\section*{Office hours: how far does the squared term reach?}

\textbf{Student:} My model of Fe--20 at.\% Al puts atoms on a bcc lattice with pair interactions. The Krivoglaz--Clapp--Moss formula, KCM, turns its short-range order into interactions. You add a self-energy proportional to $\alpha_R^2$. Why stop at the square?

\textbf{Lecturer:} That stop is the assumption to examine: short-range order is taken to be weak enough for cubic terms to be dropped. Let us fix conventions first. Let $p_i=1$ for Al and $p_i=0$ for Fe, with $\langle p_i\rangle=c$ on every site. The configurational energy is
\begin{equation}
H=\sum_{i<j}V_{ij}p_ip_j-\mu\sum_i p_i,\qquad V_{ii}=0 .
\end{equation}
With $g=c(1-c)$ and $\beta=1/(k_BT)$, define
\begin{equation}
\langle p_ip_j\rangle-c^2=g\,\alpha_{ij},\qquad \alpha_{ii}=1,\qquad
\alpha(\mathbf k)=\sum_{\mathbf R}\alpha_R e^{-i\mathbf k\cdot\mathbf R}.
\end{equation}
The self-energy is defined by
\begin{equation}
\frac{1}{g\,\alpha(\mathbf k)}=\beta V(\mathbf k)-\Sigma(\mathbf k).
\end{equation}
KCM sets $\Sigma_R=0$ for $R\neq0$ and fixes $\Sigma_0$ by $\alpha_0=1$.

\textbf{Student:} So the claim is that the off-diagonal part starts with
\begin{equation}
\Sigma_R=\frac{(1-2c)^2}{2g^2}\,\alpha_R^2 .
\end{equation}
I don't believe it yet. An atom in bcc has eight nearest neighbours. Surely paths through a third atom contribute at the same order?

\textbf{Lecturer:} They do contribute to $\alpha_R$. The question is whether they remain in $\Sigma_R$. Use the scaled variable
\begin{equation}
u_i=\frac{p_i-c}{\sqrt g},\qquad s=\frac{1-2c}{\sqrt g},\qquad u_i^2=1+s\,u_i .
\end{equation}
The last relation holds because $p_i^2=p_i$. Let $P_0$ be the random alloy of the same composition. Under $P_0$ the $u_i$ are independent, with mean zero and variance one, so products of $u$'s on distinct sites form an orthonormal basis. The Gibbs distribution $P$ can be written in two ways:
\begin{equation}
\ln\frac{P}{P_0}=\text{const}+\sum_i h_iu_i+\sum_{i<j}K_{ij}u_iu_j,\qquad K_{ij}=-g\beta V_{ij},
\end{equation}
\begin{equation}
\frac{P}{P_0}=1+X,\qquad
X=\sum_{i<j}\alpha_{ij}u_iu_j+\sum_{i<j<k}t_{ijk}u_iu_ju_k+\sum_{i<j<k<l}q_{ijkl}u_iu_ju_ku_l+\dots
\end{equation}
The fields $h_i$ keep $\langle u_i\rangle=0$, so $X$ has no single-site terms.

\textbf{Student:} Where is the gamma expansion in this?

\textbf{Lecturer:} Attach a factor $\gamma$ to each off-diagonal $\alpha_{ij}$, expand in $\gamma$ on a finite lattice, and set $\gamma=1$ at the end. An average of $n$ distinct $u$'s needs at least $n/2$ pair couplings, so $t$ and $q$ start at $\gamma^2$. Now take the coefficient of $u_iu_j$ in
\begin{equation}
\ln(1+X)=X-\tfrac12X^2+\tfrac13X^3-\dots
\end{equation}
To second order, $X^2$ supplies two kinds of term. A doubled bond $ij$ gives $u_i^2u_j^2$, whose $u_iu_j$ part is $s^2$. A path through $k$ gives $u_iu_k^2u_j$ and occurs twice. Hence
\begin{equation}
K_{ij}=\alpha_{ij}-\tfrac12s^2\alpha_{ij}^2-\sum_{k\ne i,j}\alpha_{ik}\alpha_{kj}+O(\gamma^3).
\end{equation}

\textbf{Student:} There are my third atoms.

\textbf{Lecturer:} Now invert the correlation matrix. Write it as $1+A$, where $A$ is its off-diagonal part:
\begin{equation}
\left[(1+A)^{-1}\right]_{ij}=-A_{ij}+(A^2)_{ij}-(A^3)_{ij}+\dots
\end{equation}
The definition of $\Sigma$ says that, for $i\ne j$,
\begin{equation}
g\Sigma_{ij}=-K_{ij}-\left[(1+A)^{-1}\right]_{ij}.
\end{equation}
The sum over $k$ is $(A^2)_{ij}$, and it cancels. What is left is $g\Sigma_{ij}=\frac12s^2\alpha_{ij}^2$, which is your formula.

\textbf{Student:} And in terms of $\alpha_R$ itself?

\textbf{Lecturer:} Solve the second-order relation for $\alpha_{ij}$:
\begin{equation}
\alpha_{ij}=-g\beta V_{ij}+g^2\beta^2\sum_{k\ne i,j}V_{ik}V_{kj}
+\tfrac12g(1-2c)^2(\beta V_{ij})^2+O(\beta^3).
\end{equation}
KCM, expanded to the same order, gives the first two terms. The third is what it misses.

\textbf{Student:} Fine, but you have written $O(\gamma^3)$ and walked away. That is exactly where the assumption sits. Eight neighbours could make the cubic sums large.

\textbf{Lecturer:} Then we keep them. First we need $t$ and $q$ to second order. The logarithm contains no three-site or four-site terms, so their coefficients must vanish:
\begin{align}
t_{ijk}&=s(\alpha_{ij}\alpha_{jk}+\alpha_{jk}\alpha_{ki}+\alpha_{ki}\alpha_{ij})+O(\gamma^3),\\
q_{ijkl}&=\alpha_{ij}\alpha_{kl}+\alpha_{ik}\alpha_{jl}+\alpha_{il}\alpha_{jk}+O(\gamma^3).
\end{align}
In the sums below, $k$ and $l$ differ from $i$ and $j$, and from each other. The cubic part of $-\frac12X^2$ contributes to $K_{ij}$
\begin{equation}
-s\sum_k t_{ijk}(\alpha_{ik}+\alpha_{jk})-\sum_{k<l}q_{ijkl}\alpha_{kl}.
\end{equation}
For $\frac13X^3$ use $u^3=s+(1+s^2)u$. Its contribution is
\begin{align}
&\tfrac13(1+s^2)^2\alpha_{ij}^3
+(1+s^2)\,\alpha_{ij}\sum_k(\alpha_{ik}^2+\alpha_{jk}^2)
+2s^2\alpha_{ij}\sum_k\alpha_{ik}\alpha_{jk}\nonumber\\
&+s^2\sum_k\alpha_{ik}\alpha_{jk}(\alpha_{ik}+\alpha_{jk})
+\alpha_{ij}\sum_{k<l}\alpha_{kl}^2
+2\sum_{k\ne l}\alpha_{ik}\alpha_{kl}\alpha_{lj}.
\end{align}

\textbf{Student:} That looks worse, not better.

\textbf{Lecturer:} Insert $t$ and $q$. Every sum over $k$ that carries $s^2$ cancels. The sum over distant bonds, $\alpha_{ij}\sum\alpha_{kl}^2$, cancels too, and one of the two chain sums disappears. The remainder is
\begin{equation}
K^{(3)}_{ij}=\tfrac13(1+s^2)^2\alpha_{ij}^3
+\alpha_{ij}\sum_k(\alpha_{ik}^2+\alpha_{jk}^2)
+\sum_{k\ne l}\alpha_{ik}\alpha_{kl}\alpha_{lj}.
\end{equation}
The matrix element $(A^3)_{ij}$ contains the same two sums plus $\alpha_{ij}^3$, from the walk $i\to j\to i\to j$. Therefore
\begin{equation}
K^{(3)}_{ij}=(A^3)_{ij}+\left[\tfrac13(1+s^2)^2-1\right]\alpha_{ij}^3 ,
\end{equation}
and the matrix inverse removes $(A^3)_{ij}$. With the cubic term kept,
\begin{equation}
\boxed{\;\Sigma_R=\frac{s^2}{2g}\,\alpha_R^2+\frac1g\left[1-\frac{(1+s^2)^2}{3}\right]\alpha_R^3+O(\gamma^4)\;}
\end{equation}
The third atoms have left $\Sigma_R$ at this order as well. The number of neighbours does not enter the coefficient.

\textbf{Student:} I would like a check that does not use your cancellations.

\textbf{Lecturer:} Take four sites, each pair having the same $\alpha$, at $c=1/5$. There are sixteen configurations, so the coefficient of $u_1u_2$ in $\ln(P/P_0)$ can be found by enumeration. Its $\alpha^3$ part is 9.521. In the formula, $(A^3)_{12}=7\alpha^3$ and $s^2=9/4$, which gives $7-1+\frac13(13/4)^2$, or 9.521. This cluster contains the third-site terms, the distant bond and the chains.

\textbf{Student:} Then what happens at $c=1/2$, where the squared term vanishes?

\textbf{Lecturer:} There $s=0$ and $g=1/4$, so
\begin{equation}
\Sigma_R=\tfrac83\alpha_R^3+O(\gamma^4).
\end{equation}
The term dropped by the assumption becomes the leading one. Away from $c=1/2$, the ratio of the cubic to the squared term is
\begin{equation}
\rho_R=\frac{2}{s^2}\left[1-\frac{(1+s^2)^2}{3}\right]\alpha_R .
\end{equation}
The bracket changes sign when $s^2=\sqrt3-1$, that is, when $g=1/(3+\sqrt3)$. For $c<1/2$ this is $c=$ 0.303. At that composition the cubic correction to $\Sigma_R$ is zero.

\textbf{Student:} My alloy is on the dilute side of that. So put in numbers.

\textbf{Lecturer:} We need a temperature and order parameters. Take 1000 K, and assume $\alpha_1=$ −0.08 for the first shell and $\alpha_2=$ 0.04 for the second. We take it as a premise that the model has a homogeneous Gibbs state with these values. The results belong to this model of Fe--20 at.\% Al. Suppose the interactions are to be inferred from the $\alpha$'s. By the definition of $\Sigma$,
\begin{equation}
V_R=V_R^{\rm KCM}+k_BT\,\Sigma_R ,
\end{equation}
so each part of $\Sigma_R$ translates into an energy.

\begin{center}
\begin{tabular}{lcc}
 & first shell & second shell\\ \hline
$\alpha_R$ & −0.08 & 0.04\\
squared term of $k_BT\Sigma_R$ (meV) & 3.88 & 0.969\\
cubic term of $k_BT\Sigma_R$ (meV) & 0.695 & −0.0869\\
ratio $\rho_R$ (\%) & 17.9 & −8.96
\end{tabular}
\end{center}

For scale, the first-order part of the nearest-neighbour interaction, $-k_BT\alpha_1/g$, is 43.1 meV.

\textbf{Student:} The two shells go in opposite directions.

\textbf{Lecturer:} The squared term does not see the sign of $\alpha_R$; the cubic term does. At this composition its coefficient is negative. It therefore enlarges $\Sigma_R$ in a shell with negative $\alpha_R$ and reduces it in a shell with positive $\alpha_R$.

\textbf{Student:} I could still say that you have moved the problem from third order to fourth.

\textbf{Lecturer:} Part of the remainder can be summed. Set every order parameter except one $\alpha_{ij}=\alpha$ to zero. The two sites then separate from the rest, and their four pair probabilities give
\begin{equation}
\beta V=-\ln\frac{(c^2+g\alpha)\left[(1-c)^2+g\alpha\right]}{g^2(1-\alpha)^2},\qquad
\Sigma^{\rm pair}=\beta V+\frac{\alpha}{g(1-\alpha^2)} .
\end{equation}
This contains all powers of the single $\alpha_{ij}$ in $\Sigma_{ij}$. Expanding it reproduces the squared and cubic terms. For the first shell, the pair terms beyond the cubic one add 0.302 meV, less than the cubic term itself. Terms of fourth and higher order that mix different bonds are not contained in that number.

Summing all powers of a single $\alpha_{ij}=\alpha$ gives the curve $k_BT\,\Sigma^{\rm pair}$, plotted against $\alpha$ with the squared term alone and with the sum of the squared and cubic terms, at 20 at.\% Al and 1000 K. For negative $\alpha$ the cubic term raises the squared curve towards the pair result but stays below it. For positive $\alpha$ it lowers the curve a little too far, and the pair result lies between the two approximations.

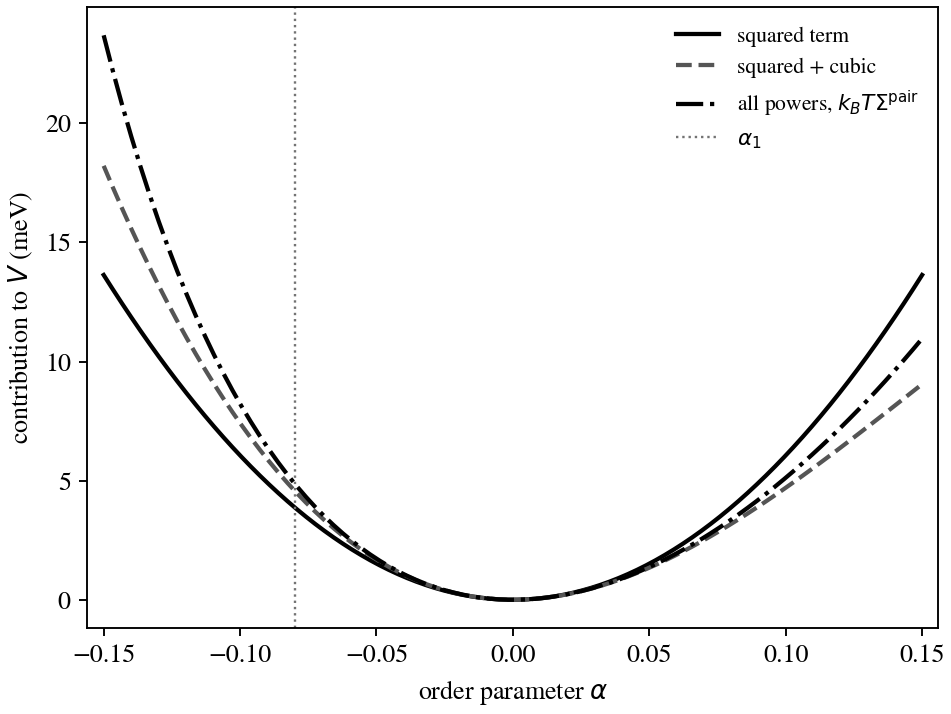

\textbf{Student:} Could the cubic term overtake the squared one in my alloy?

\textbf{Lecturer:} Not for negative $\alpha_R$. The probability of an Al--Al pair is $c^2+g\alpha_R$, and it cannot be negative, so $\alpha_R\ge-c/(1-c)$, which is −0.250 here. At that bound $\rho_R$ is 56.0\%. For positive $\alpha_R$ the two terms have equal magnitude at $\alpha_R=$ 0.446.

\textbf{Student:} One last objection. I work with diffuse intensity, not with interactions shell by shell. Where would I see this in $\alpha(\mathbf k)$?

\textbf{Lecturer:} Let $a$ be the cubic lattice parameter. The self-energy of the first bcc shell contributes to $1/\alpha(\mathbf k)$ the amount
\begin{equation}
-8g\Sigma_1\cos\frac{ak_x}{2}\cos\frac{ak_y}{2}\cos\frac{ak_z}{2}.
\end{equation}
Compare $\mathbf k=(2\pi/a)(1,0,0)$ with $\mathbf k=0$. The product of cosines changes from $1$ to $-1$, so the difference
\begin{equation}
\frac{1}{\alpha(2\pi/a,0,0)}-\frac{1}{\alpha(0,0,0)}
\end{equation}
contains $16g\Sigma_1$. The diagonal part $\Sigma_0$ drops out. So does the second shell, whose phase factors are the same at both points. The squared term supplies 0.115 to this difference, and the cubic term adds 0.0207.

\textbf{Student:} So for the first shell, the cubic term I leave out is 17.9\% of the squared term I keep.

\textbf{Lecturer:} Yes, for the assumed $\alpha_1$. Since $\rho_R$ is proportional to $\alpha_R$, halving the order parameter halves that percentage. The derivation used pair interactions, a homogeneous composition and an expansion in the off-diagonal order parameters.